# Reading a resistance from a ladder of electron waves

Electrons in a flat strip between hard walls form standing waves across it, with $k_y=j\pi/W$, where $W$ is the width and $j=1,2,\dots$ Each allowed $k_y$ is one mode, drawn as a horizontal line. The modes are filled at zero temperature to the stated sheet density $n$, in a model with one isotropic band. Nothing scatters, and the contacts reflect nothing.

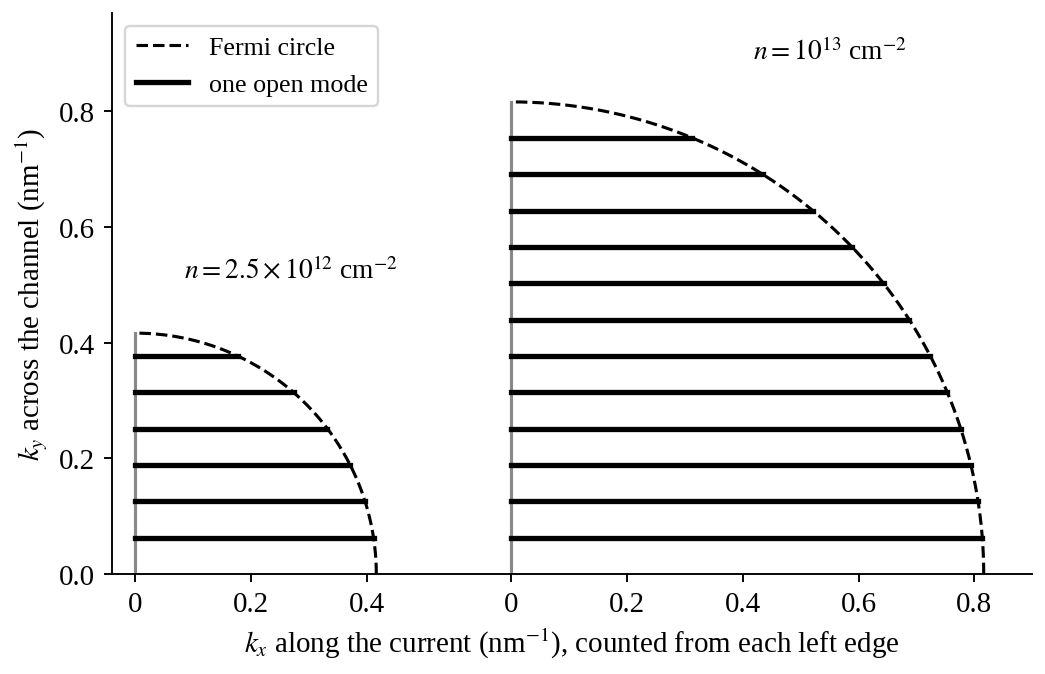

**1. How wide is the strip?**

The lines are $\pi/W$ apart, starting one step above zero. In the right-hand ladder the top line lies near $0.75\ \mathrm{nm^{-1}}$. Divide that by the number of lines to get the step, then divide $\pi$ by the step: $W\approx50$ nm.

**2. What is the resistance at the higher density?**

Every line conducts $2e^2/h$, whatever its length. All electrons on the Fermi circle have the same speed, but at the end of a short line most of that motion is across the strip, so they advance slowly along the current. Such a line also has proportionally more states per unit energy, and the two effects cancel. The modes are therefore equal resistors of 12.9 kΩ in parallel. Divide by your count: about 1.1 kΩ, with no scattering anywhere.

**3. The right-hand strip holds four times as many electrons. How does its resistance compare with the left-hand one?**

Count both ladders: the resistance is halved. Electron density follows the total length of the lines, while conductance follows only their number. The other factor of two in density went into making the lines longer on average.

**4. Which strip would gain a mode from the smaller rise in Fermi radius, and what would that do to its resistance?**

Compare the space between the top line and the top of the dashed arc with one step of the ladder. On the right, almost a full step is already there, so a minute rise admits another line. The resistance then drops by about 8%. At room temperature this jump would be smoothed out, because neighbouring modes near the Fermi level open at energies closer together than the thermal energy in a typical gallium nitride channel.